# Prediction: reversing the across-axis Born charge

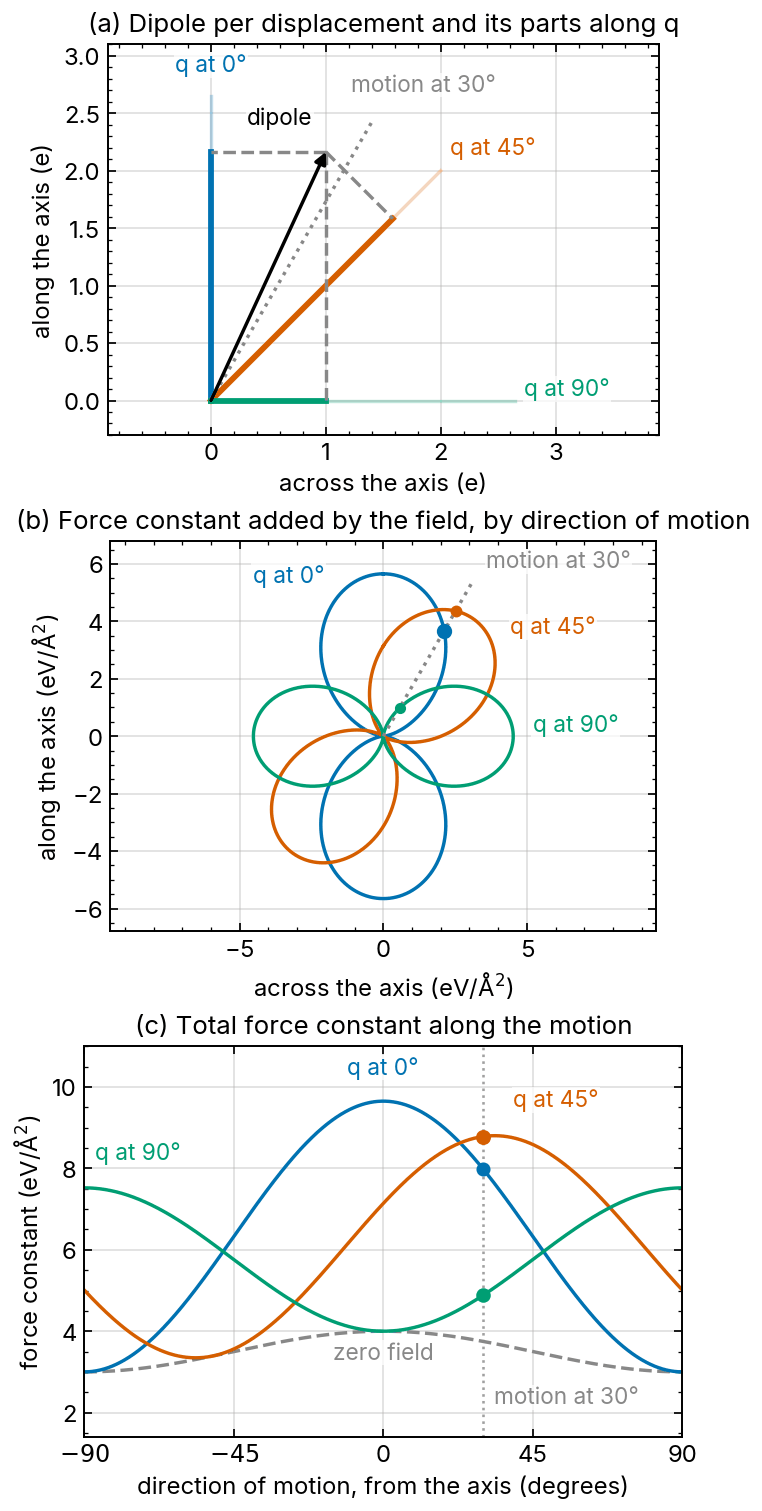

The figure shows a two-ion uniaxial model crystal with round parameters, in the long-wavelength limit. Which wave direction **q** stiffens a motion most depends on the motion: in (c), blue leads around 0°, orange near 45°, teal near ±90°.

**Prediction:** reverse the sign of both ions' across-axis Born charges, keeping the zero-field force constants and the electronic dielectric tensor fixed. The blue and teal curves will stay put, while the orange curve will be mirrored about 0°.

Start with the arrow in (a). Its tip moves from about (1, 2.2) to (−1, 2.2). The projections on the blue and teal directions keep their lengths. On the orange direction, the two components now subtract, so the projection shrinks from $3.2/\sqrt2$ to $1.2/\sqrt2$. The added force constant goes as the projection squared and falls by a factor of about $(3.2/1.2)^2\approx7$.

For motion at 30°, the new orange value can be read from the present orange curve at −30°. Compare it with the blue and teal points on the dotted line: **q** at 45° drops from first place to last, and **q** at 0° takes the lead. Orange will still win somewhere, but around −45°.